COLUMN-SIZE LIMIT FOR BINARY MULTIPLICATION IN A JUNCTION ARRAY

The statement. A column of magnetic tunnel junctions adds the products of input bits and stored bits. N of its junctions are active. Their conductances have independent Gaussian relative spread s, and T = (R_AP − R_P)/R_P. If each count is to lie at least z standard deviations from the midpoints to its neighbours, then

N ≤ [T/(1 + T)]² / (4 z² s²).

The comments below supply the premises and the steps, in the order in which they are needed.

[1] At "adds the products"

Junction i stores a bit w_i: the parallel state is w_i = 1, the antiparallel state is w_i = 0. Its row carries an input bit x_i: the read voltage V for x_i = 1, zero volts for x_i = 0. The column is held at zero volts. Rows, columns and spin-orbit write channels are taken to have zero resistance, no write current flows during a read, and the stored states are assumed to stay fixed.

An active junction (x_i = 1) then has the full voltage V across it, and an inactive one has none. With G_i the conductance I_i/V at the read voltage, the column current is

I = V Σ x_i G_i.

The wanted number is k = Σ x_i w_i, the count of active junctions in the parallel state. Each term x_i w_i is the product of two bits, and Kirchhoff's current law performs the addition. Inactive junctions contribute neither current nor spread, so N in the result is the number of active junctions. It equals the number of rows when all inputs are 1.

[2] At "R_P" and "R_AP"

Let G_P and G_AP be the mean conductances of the two states over the population of junctions. The resistances in T are defined here as their reciprocals, R_P = 1/G_P and R_AP = 1/G_AP. This convention matters because the mean of a reciprocal differs from the reciprocal of a mean when there is spread. Both are taken at the read voltage, and T > 0.

From R_AP = (1 + T) R_P follows

G_AP = G_P/(1 + T).   (1)

[3] At "independent Gaussian relative spread s"

The conductance of active junction i is

G_i = g_i (1 + s ξ_i),   (2)

where g_i is G_P or G_AP according to the stored bit, and the ξ_i are independent Gaussian variables of mean 0 and variance 1. The standard deviation of one junction is therefore s G_P in the parallel state and s G_AP in the antiparallel state. The relative spread is the same in both states; the absolute spread is not.

The ξ_i describe differences between junctions and do not change with time. A probability computed from them is a fraction of an ensemble of columns that hold the same bit pattern. Under these premises, repeating a read on one column gives the same current again, so averaging repeated reads removes none of this error.

[4] At "count": the size of one step

With k active junctions parallel and N − k antiparallel, the mean of the summed conductance is

μ_k = k G_P + (N − k) G_AP = N G_AP + k Δ,   (3)

Δ = G_P − G_AP = G_P [1 − 1/(1 + T)] = G_P T/(1 + T).   (4)

The means form an evenly spaced ladder with step Δ. By (1) the step can also be written Δ = T G_AP. The factor T belongs with G_AP, and the factor T/(1 + T) belongs with G_P. The spread found in [7] is proportional to G_P, so the second form is the one to carry forward.

[5] At "N of its junctions are active": why the decoder must know N

The ladder (3) starts at N G_AP, not at zero. The decoder is therefore assumed to know N, which it can obtain by counting the input bits, and to set its thresholds accordingly.

The premise cannot be dropped. One additional active junction in the antiparallel state adds nothing to k but raises the mean conductance by G_AP = Δ/T. For T = 1 this is a full step Δ, so a decoder that missed this junction would find the mean exactly one count too high.

[6] At "midpoints"

The decoder compares the summed conductance I/V with the thresholds

h_k = (μ_{k−1} + μ_k)/2,   k = 1, ..., N,   (5)

and its comparisons are taken to be free of error. Each threshold lies Δ/2 from the two means that it separates. Count k is read correctly when the sum lies between h_k and h_{k+1}. The count 0 has no lower threshold, and the count N has no upper one.

[7] At "each count": why the all-parallel pattern has the smallest margin

By (2), the deviation of the sum from its mean is s Σ g_i ξ_i, taken over the active junctions. Squaring and averaging leaves the terms with equal indexes, since the average of ξ_i ξ_j is zero for i ≠ j. Hence

σ_k² = s² [k G_P² + (N − k) G_AP²].   (6)

Changing one junction from antiparallel to parallel changes the variance by

σ_{k+1}² − σ_k² = s² (G_P² − G_AP²) > 0,   (7)

because T > 0 makes G_P larger than G_AP. The variance rises with k and is largest at k = N:

σ_N = s G_P √N.   (8)

The distance to a threshold is Δ/2 for every count, so the count with the largest σ has the smallest margin. That is the all-parallel pattern.

[8] At "N ≤": the last step

Define the margin of count k as the distance to a threshold in standard deviations,

m_k = Δ/(2 σ_k).   (9)

The requirement is m_k ≥ z for every k from 0 to N, with z > 0. By [7] the smallest of these margins is m_N, so the whole set of conditions is equivalent to m_N ≥ z. Inserting (4) and (8) gives

G_P T/(1 + T) ≥ 2 z s G_P √N.

G_P is positive and cancels. Dividing by 2 z s leaves

√N ≤ T / [2 z s (1 + T)].

Both sides are positive, so squaring preserves the inequality in both directions:

N ≤ N_b = [T/(1 + T)]² / (4 z² s²).   (10)

This is the stated result. The absolute resistance has dropped out, and the read voltage enters only through the values of T and s. Since N is a whole number, the largest allowed value is the integer part of N_b. If N_b < 1, not even one active junction meets the requirement.

A read with fewer active junctions also satisfies (10), provided that the thresholds are set for that smaller number. Designing for the largest N therefore covers all smaller ones.

[9] Why adding junctions hurts although averaging helps

In the all-parallel pattern the relative spread of the sum is σ_N/μ_N = s/√N, which falls as N grows. The relative precision needed to separate neighbouring counts is Δ/(2 μ_N) = T/[2 N (1 + T)], which falls as 1/N. The requirement tightens faster than the averaging improves, and their ratio is the margin m_N, proportional to 1/√N.

Independence enters here. If all junctions shared one common ξ, their deviations would add directly, giving σ_k = s μ_k. This is again largest at k = N, where it equals s N G_P. The same steps then yield N ≤ T/[2 z s (1 + T)] = √N_b in place of N_b.

[10] What a larger T can buy

The factor T/(1 + T) is below 1 for every finite T and tends to 1 as T grows without limit. Hence N_b < 1/(4 z² s²) at any finite T. At T = 1 the squared factor is 1/4, so raising T alone can increase N_b by less than a factor of 4. Halving s multiplies N_b by 4 at fixed T and z.

[11] From a margin to an error probability

The derivation of (10) used means and variances. The Gaussian premise is needed to turn z into a probability. A sum of independent Gaussian variables is Gaussian, so the chance of falling beyond one threshold at a distance of m standard deviations is ½ erfc(m/√2). Counting the thresholds around each count gives the misreading probabilities

p_N = ½ erfc(m_N/√2),
p_k = erfc(m_k/√2) for 0 < k < N,
p_0 = ½ erfc(m_0/√2).   (11)

Since every m_k is at least z and erfc decreases, each of these is at most erfc(z/√2). The smallest margin belongs to k = N, but an inner count has two thresholds to cross. The ordering of the margins alone therefore does not fix the ordering of the probabilities.

[12] How far the result depends on the midpoint

Neighbouring counts have unequal spreads, so a threshold can be moved away from the wider distribution until it lies equally many standard deviations from both means. That position is

h'_k = (σ_{k−1} μ_k + σ_k μ_{k−1})/(σ_{k−1} + σ_k),   (12)

for which (μ_k − h'_k)/σ_k = (h'_k − μ_{k−1})/σ_{k−1} = Δ/(σ_{k−1} + σ_k). Since σ_k rises with k, the smallest of these margins occurs at k = N. There it exceeds Δ/(2 σ_N), because σ_{N−1} < σ_N. Inequality (10) is thus the limit for midpoint thresholds; thresholds placed by (12) may admit a larger N.

[13] Numerical illustration: a spin-orbit-torque array

Take T = 1, a relative conductance spread s = 0.05, and a required margin z = 3. Equation (10) gives

N_b = 2.78.

The largest permitted number of active junctions per column read is therefore 2.

Check of the integers on either side. For N = 2 the all-parallel margin is 3.54 standard deviations, which meets the requirement. For N = 3 it is 2.89, which does not.

For N = 2, equations (6), (9) and (11) give:

count 2: margin 3.54, misreading probability 2.03 × 10⁻⁴
count 1: margin 4.47, misreading probability 7.74 × 10⁻⁶
count 0: margin 7.07, misreading probability 7.69 × 10⁻¹³

All three probabilities lie below the common bound erfc(z/√2) = 0.00270. Here the all-parallel count has both the smallest margin and the largest misreading probability.

With the same s and z, the ceiling from [10] is 1/(4 z² s²) = 11.1, so no value of T would allow more than 11 active junctions with midpoint thresholds. If the thresholds are instead placed by (12), the smallest margin for N = 3 becomes 3.09, and three active junctions meet the requirement that midpoint thresholds miss. With midpoint thresholds, the column limit in this array remains N = 2.

N_b, the bound (10) for midpoint thresholds, is plotted against T for s = 0.05 and for half that spread, s = 0.025, with z = 3 held fixed. The curve for the larger spread flattens below its ceiling of 11.1, while the curve for the halved spread already reaches that level at T = 1.

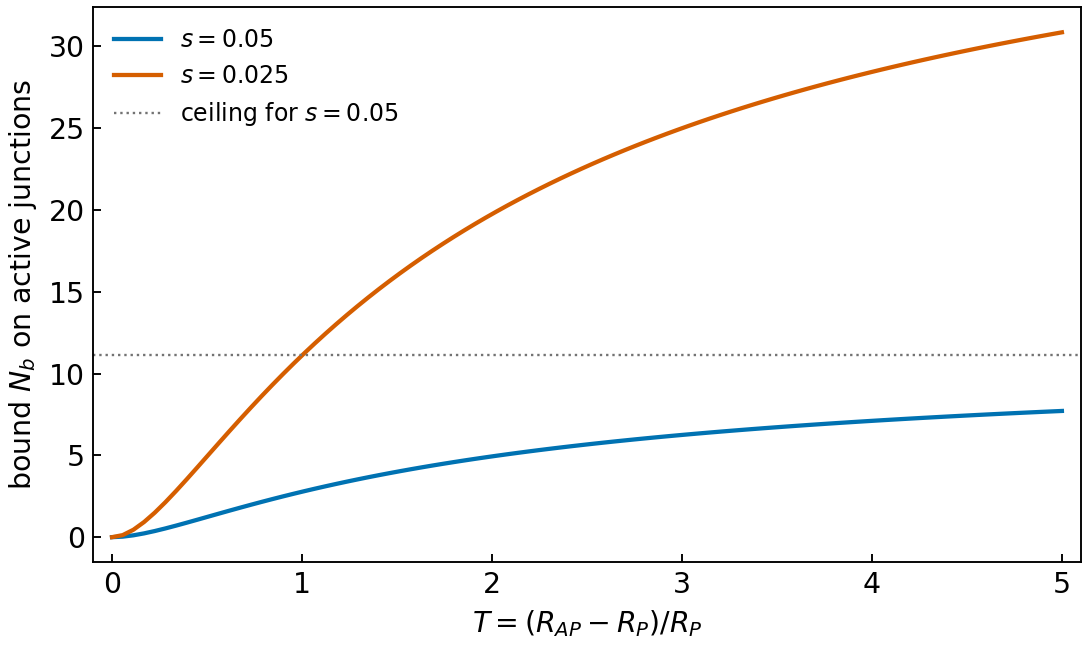

